The phonon part of a thin film's resistivity is commonly obtained by subtracting the low-temperature value, on the understanding that the faces add a constant. By Matthiessen's rule, the difference should then equal that of the bulk metal. The curves below allow a test for free-electron copper with perfectly diffuse faces, treated semiclassically. $L$ is the mean free path set by scattering inside the film, $t$ the thickness, and $F$ the factor by which the faces reduce the conductivity.

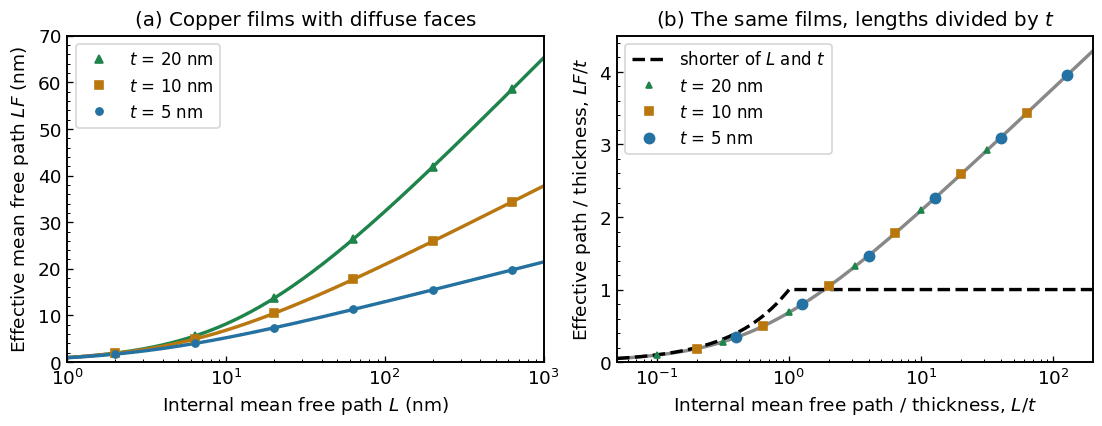

**Readings.** Take the last and the third-last orange squares in panel (a), at $L=630$ nm and $L=63$ nm. Let the first stand for a cold film and the second for the same film warmed until phonons have shortened $L$ tenfold. Their heights are $34.4\pm0.5$ nm and $17.7\pm0.5$ nm.

**Conversion.** Resistivity is $\rho=C/(LF)$. For free electrons $C=3\pi h/(2e^2k_F^2)$, and copper's Fermi wave number $k_F=13.6\ \mathrm{nm^{-1}}$ gives $C=66\ \mu\Omega\,\mathrm{cm\,nm}$. On warming, the film therefore gains

$$\Delta\rho_\text{film}=66\left(\frac1{17.7}-\frac1{34.4}\right)=66\times0.0274=1.8\ \mu\Omega\,\mathrm{cm},$$

while bulk metal with the same two internal paths gains

$$\Delta\rho_\text{bulk}=66\left(\frac1{63}-\frac1{630}\right)=66\times0.0143=0.94\ \mu\Omega\,\mathrm{cm}.$$

**Uncertainty.** An error of 0.5 nm shifts the first reciprocal by $0.0016\ \mathrm{nm^{-1}}$ and the second by $0.0004\ \mathrm{nm^{-1}}$. If both errors act in the same direction on the difference, $\Delta\rho_\text{film}=1.8\pm0.13\ \mu\Omega\,\mathrm{cm}$, and

$$\frac{\Delta\rho_\text{film}}{\Delta\rho_\text{bulk}}=1.9\pm0.1 .$$

The thermal resistivity of the film is almost twice that of the bulk, although the internal scattering is identical in both. Matthiessen's rule requires 1, far outside the reading error.

**Where the excess comes from.** The faces' contribution, $C[1/(LF)-1/L]$, is not constant. It is 1.8 $\mu\Omega\,$cm in the cold film and 2.7 $\mu\Omega\,$cm in the warm one. Panel (b) shows why. Far to the right, the grey curve is nearly straight on its logarithmic axis: each tenfold increase in $L$ adds about the same length to the effective path. That growth comes from electrons moving almost parallel to the faces, which travel many thicknesses before they meet one. In the cold film they carry a disproportionate share of the current. Phonons cut precisely these long flights, and the current is left more to steeper electrons, which the faces stop early. Warming thus adds phonon scattering and also makes the faces more effective.

The dashed line, which caps the path at the thickness, does worse still. Both squares belong to its flat part, so it predicts no thermal change at all.

**A check with thickness.** Repeat the reading on the blue circles directly below the two squares. Their reciprocals differ by more, and the ratio rises to about 2.7, with a reading error of at most 0.4. The thinner film has the larger thermal resistivity, even though its phonons scatter no more strongly. Since panel (b) places all three films on one curve, the ratio depends only on the two values of $L/t$. The orange result therefore holds for any such film whose $L/t$ falls from 63 to 6.3. Toward the left of panel (a), where the three curves merge, the excess disappears.

For the analysis of data, this means that a film whose resistivity rises with temperature twice as steeply as the bulk need not have a stronger electron–phonon coupling. Diffuse faces alone can produce that factor when $L$ is much longer than $t$. A fit that takes the faces' term as constant would assign the whole excess to the phonons.